# Toughness from the peak load of a chevron bond specimen

**Statement.** Two equal beam arms of full width $B$ and thickness $d$ are joined by a bond whose width grows linearly from zero at distance $a_0$ from the load line to $B$ at distance $a_1$, and stays $B$ beyond. If $a_1>2a_0$, the load during steady crack growth peaks at crack length $a=2a_0$, and the bond energy follows from the peak load $P_{\max}$ as

$$G_c=\frac{48\,P_{\max}^2\,a_0\,(a_1-a_0)}{E\,B^2d^3}.$$

**Conventions.** The crack length $a$ runs from the load line to the crack front. Equal and opposite forces $P$, normal to the bond plane and spread evenly over the width, pull the arms apart. The opening $\delta$ is the relative displacement of the two load points. $E$ is the Young's modulus along the arm. $G_c$ is the energy needed to separate unit area of bond; the area is counted once, although two surfaces form.

**Premises.**

- The arms are linear elastic and bend with small slopes. Shear deflection is left out.
- The front is straight and parallel to the width. Each arm acts as a free cantilever of length $a$, clamped over its full width at the front, even where the bond there is narrower than $B$.
- $G_c$ is the same at every point of the bond. Growth is quasi-static, and bond separation is the sole sink of energy.

The problems below prove the statement and apply it to a silicon–silicon fusion bond.

## Problem 1. The modulus along a silicon arm

The arms are cut from (001) silicon wafers with their length along [110]. Express $E$ by the cubic elastic constants $C_{11}$, $C_{12}$, $C_{44}$.

**Solution.** The result is

$$\frac1E=\frac{C_{11}}{2(C_{11}-C_{12})(C_{11}+2C_{12})}+\frac{1}{4C_{44}}.$$

*Proof.* In a bent arm with free side faces, the stress is uniaxial along the length. Let its value be $\sigma$. In the cube axes $x,y,z$ a stress along [110] has the components

$$\sigma_{xx}=\sigma_{yy}=\sigma_{xy}=\tfrac12\sigma,$$

and all others vanish. By symmetry $\varepsilon_{xx}=\varepsilon_{yy}=e$. Hooke's law gives

$$(C_{11}+C_{12})\,e+C_{12}\,\varepsilon_{zz}=\tfrac12\sigma,\qquad 2C_{12}\,e+C_{11}\,\varepsilon_{zz}=0.$$

The second equation gives $\varepsilon_{zz}=-2C_{12}e/C_{11}$. Inserting this in the first, and using $C_{11}^2+C_{11}C_{12}-2C_{12}^2=(C_{11}-C_{12})(C_{11}+2C_{12})$, gives

$$e=\frac{C_{11}\,\sigma}{2(C_{11}-C_{12})(C_{11}+2C_{12})}.$$

The engineering shear strain is $\gamma_{xy}=\sigma_{xy}/C_{44}=\sigma/(2C_{44})$. The strain along [110] is

$$\varepsilon=\tfrac12\varepsilon_{xx}+\tfrac12\varepsilon_{yy}+\tfrac12\gamma_{xy}=e+\frac{\sigma}{4C_{44}}.$$

Dividing by $\sigma$ gives the result. Since $\varepsilon_{xx}=\varepsilon_{yy}$ and the shears $\gamma_{xz}$ and $\gamma_{yz}$ vanish, the stress causes no shear strain in the axes of the arm. The modulus $E$ can therefore be used in the ordinary beam equation. $\square$

## Problem 2. The compliance of the two arms

Find the compliance $C(a)=\delta/P$ of the specimen.

**Solution.** The result is

$$C(a)=\frac{8a^3}{E\,B\,d^3}.$$

*Proof.* The second moment of area of one arm about its own mid-plane is

$$I=\int_{-d/2}^{d/2}B\,y^2\,dy=\frac{Bd^3}{12}.$$

At distance $s$ from the load line the bending moment is $Ps$ and the curvature is $Ps/(EI)$. An element $ds$ turns the part of the arm between itself and the load line by the angle $Ps\,ds/(EI)$, which shifts the load point by $s$ times this angle. The deflection of one arm is therefore

$$w=\int_0^a\frac{P\,s^2}{EI}\,ds=\frac{Pa^3}{3EI}=\frac{4Pa^3}{EBd^3}.$$

The two arms deflect in opposite directions, so $\delta=2w$. Division by $P$ gives $C(a)$. $\square$

## Problem 3. The load needed for growth

Find the load $P(a)$ at which the crack front is in equilibrium, for a front inside the chevron and for one beyond it.

**Solution.** The result is

$$P^2(a)=\begin{cases}\dfrac{G_cEB^2d^3}{12\,(a_1-a_0)}\,\dfrac{a-a_0}{a^2}, & a_0\le a\le a_1,\\ \dfrac{G_cEB^2d^3}{12\,a^2}, & a\ge a_1.\end{cases}$$

*Proof.* Hold the opening $\delta$ fixed while the front advances by $da$. The grips do no work, and the elastic energy is $U=\delta^2/(2C)$. The energy released per unit advance is

$$-\frac{dU}{da}=\frac{\delta^2}{2C^2}\frac{dC}{da}=\frac{P^2}{2}\frac{dC}{da}.$$

If the load is held instead, the potential energy of arms and load is $U-P\delta=-\tfrac12P^2C$. Its decrease per unit advance is the same, so the release depends on the momentary $P$ and $a$, whichever way the specimen is driven.

The advance separates the bond area $b(a)\,da$, where the linear chevron has

$$b(a)=B\,\frac{a-a_0}{a_1-a_0}\quad(a_0\le a\le a_1),\qquad b(a)=B\quad(a\ge a_1).$$

Equilibrium requires that the released energy equal the energy of separation:

$$\frac{P^2}{2}\frac{dC}{da}=G_c\,b(a).$$

From Problem 2, $dC/da=24a^2/(EBd^3)$, so that

$$\frac{12P^2a^2}{EBd^3}=G_c\,b(a).$$

Solving for $P^2$ with the two forms of $b(a)$ gives the result. $\square$

At $a=a_0$ the load $P$ is zero, so the crack starts from the apex of the chevron without a threshold load.

## Problem 4. The place and height of the peak

Find the largest value of $P(a)$ when $a_1>2a_0$.

**Solution.** The peak lies at $a=2a_0$, and

$$P_{\max}^2=\frac{G_cEB^2d^3}{48\,a_0(a_1-a_0)}.$$

*Proof.* Inside the chevron $P^2$ is proportional to $(a-a_0)/a^2$, whose derivative is

$$\frac{d}{da}\,\frac{a-a_0}{a^2}=\frac{a^2-2a(a-a_0)}{a^4}=\frac{2a_0-a}{a^3}.$$

It is positive for $a<2a_0$ and negative for $a>2a_0$. Because $a_1>2a_0$, the turning point lies inside the chevron. The load thus rises up to $2a_0$ and falls from there to $a_1$. At $a_1$ the two expressions of Problem 3 agree, and beyond $a_1$ the load falls as $1/a$. The maximum at $2a_0$ is therefore the largest load of the whole record. There

$$\frac{a-a_0}{a^2}=\frac{a_0}{4a_0^2}=\frac1{4a_0},$$

and insertion in Problem 3 gives $P_{\max}^2$. $\square$

Dividing $P^2(a)$ by $P_{\max}^2$ gives the load curve inside the chevron in a form free of $G_c$ and $E$:

$$\frac{P(a)}{P_{\max}}=\frac{2\sqrt{a_0(a-a_0)}}{a}.$$

## Problem 5. The bond energy, with a long and a short chevron

Obtain $G_c$ from the peak load for $a_1>2a_0$ and for $a_1\le 2a_0$.

**Solution.** The results are

$$G_c=\frac{48P_{\max}^2a_0(a_1-a_0)}{EB^2d^3}\quad(a_1>2a_0),\qquad G_c=\frac{12P_{\max}^2a_1^2}{EB^2d^3}\quad(a_1\le2a_0).$$

*Proof.* The first formula is the result of Problem 4 solved for $G_c$. For $a_1\le2a_0$ the derivative in Problem 4 is positive throughout $a_0<a<a_1$, so the load rises up to the end of the chevron. Beyond $a_1$ it falls as $1/a$. The peak is then a corner at $a=a_1$, with $P_{\max}^2=G_cEB^2d^3/(12a_1^2)$. Solving for $G_c$ gives the second formula. $\square$

The load peaks at $a=2a_0$ for both long chevrons, $a_1=3a_0$ and $a_1=5a_0$, but at the corner $a=a_1$ for the short one, $a_1=\tfrac32a_0$. The curves show $P(a)$ from Problem 3 in units of $P_0=\sqrt{G_cEB^2d^3/(12a_0^2)}$, with $G_c$, $E$, $B$, $d$ and $a_0$ held fixed.

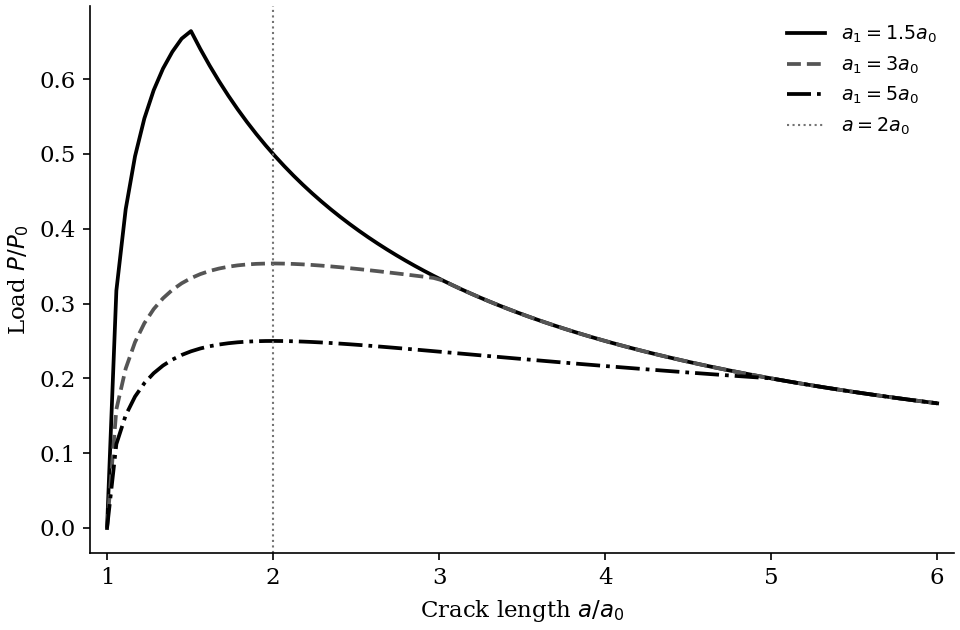

The first formula divided by the second is

$$\frac{4a_0(a_1-a_0)}{a_1^2}=1-\frac{(a_1-2a_0)^2}{a_1^2}.$$

The two agree at $a_1=2a_0$. Used on a chevron with $a_1<2a_0$, the first formula gives too small a bond energy.

## Problem 6. Stable growth up to and past the peak

Let $a_1>2a_0$. Show that growth is stable when the opening is prescribed, and that a load held at $P_{\max}$ drives the crack on without limit within the model.

**Solution.** *Prescribed opening.* Put $P=\delta/C$ into the energy release of Problem 3:

$$\frac{\delta^2}{2C^2}\frac{dC}{da}=\frac{3\,\delta^2EBd^3}{16\,a^4}.$$

At fixed $\delta$ this falls with $a$, while the resistance $G_cb(a)$ rises inside the chevron and is constant beyond it. Once the front has moved past its equilibrium position, the release is smaller than the resistance and the crack stops. A slow increase of $\delta$ thus carries the front through $2a_0$ in equilibrium, and the peak can be read from the record.

*Held load.* With $P=P_{\max}$, the release minus the resistance inside the chevron is

$$\frac{12P_{\max}^2a^2}{EBd^3}-G_cB\,\frac{a-a_0}{a_1-a_0}=\frac{G_cB\,(a-2a_0)^2}{4a_0(a_1-a_0)}.$$

It is zero at $a=2a_0$ and positive on both sides. Beyond $a_1$ the release still grows as $a^2$ against a constant resistance. A front that passes $2a_0$ under this load therefore finds no further equilibrium. $\square$

## Problem 7. An energy check on the record

Let $a_1>2a_0$, and let $\delta_p$ be the opening at the peak. Find the work $W$ done by the grips from the start of growth to the peak, and express $G_c$ by it.

**Solution.** The results are

$$\delta_p=\frac{64P_{\max}a_0^3}{EBd^3},\qquad W=\tfrac78P_{\max}\delta_p,\qquad G_c=\frac{6\,W\,(a_1-a_0)}{7\,B\,a_0^2}.$$

*Proof.* The opening follows from $\delta_p=C(2a_0)P_{\max}$. The work is the sum of two parts. The elastic energy stored at the peak is

$$\tfrac12P_{\max}\delta_p=\frac{32P_{\max}^2a_0^3}{EBd^3}=\frac23\,\frac{G_cBa_0^2}{a_1-a_0},$$

where $P_{\max}^2$ was taken from Problem 4. The separated area is a triangle of length $a_0$ and base $b(2a_0)=Ba_0/(a_1-a_0)$, which costs the energy

$$\frac12\,\frac{G_cBa_0^2}{a_1-a_0}.$$

The sum is

$$W=\frac76\,\frac{G_cBa_0^2}{a_1-a_0}.$$

This is $\tfrac74$ times the stored part, hence $W=\tfrac78P_{\max}\delta_p$. Solving for $G_c$ gives the last formula. $\square$

The area under the load–opening curve up to the peak thus gives $G_c$ without $E$ and $d$. Within the premises it must agree with the value from the peak load.

## Problem 8. A micro-chevron silicon–silicon fusion bond

Two (001) silicon arms along [110] have $B=$ 10 mm and $d=$ 0.5 mm. The chevron has $a_0=$ 4 mm and $a_1=$ 10 mm, and the bond continues at full width beyond it. The opening is increased slowly, and the peak load reads 1.6 N. Find the bond energy, the load curve and the effect of an error in thickness.

**Solution.** The bond energy is $G_c=$ 1.40 J/m².

*Modulus.* The compiled values are $C_{11}=$ 165.64 GPa, $C_{12}=$ 63.94 GPa and $C_{44}=$ 79.51 GPa (Oses 2018). Problem 1 gives $E=$ 169 GPa.

*Which formula.* Here $2a_0=$ 8 mm is smaller than $a_1$, so the peak lies inside the chevron and the first formula of Problem 5 applies. It gives the stated $G_c$.

*Load curve.* Inside the chevron the loads follow from the ratio at the end of Problem 4. Beyond $a_1$ they follow from $P\propto1/a$. The openings are $\delta=C(a)P$.

| Position of the front | $a$ (mm) | $P$ (N) | $\delta$ (mm) |
|---|---|---|---|
| $a=\tfrac54a_0$ | 5 | 1.28 | 0.00606 |
| $a=\tfrac32a_0$ | 6 | 1.51 | 0.0123 |
| $a=2a_0$ (peak) | 8 | 1.6 | 0.0310 |
| $a=a_1$ | 10 | 1.57 | 0.0594 |
| $a=\tfrac65a_1$ | 12 | 1.31 | 0.0855 |

The load passes through its maximum while the opening keeps growing, as Problem 6 requires.

*Work.* Up to the peak the grips do the work $W=\tfrac78P_{\max}\delta_p=$ 4.34 × 10⁻⁵ J. The last formula of Problem 7 turns this back into the same $G_c$.

*Thickness error.* For a fixed peak load $G_c\propto d^{-3}$. If the arms are in truth thicker by 0.01 mm than entered, the bond energy is 1.32 J/m² instead of 1.40 J/m².

*Apex error.* The relative change of $G_c$ per relative change of $a_0$ is

$$\frac{a_0}{G_c}\frac{\partial G_c}{\partial a_0}=\frac{a_1-2a_0}{a_1-a_0},$$

which here equals 0.333. To first order, a small relative error in the apex position enters the bond energy multiplied by this factor. $\square$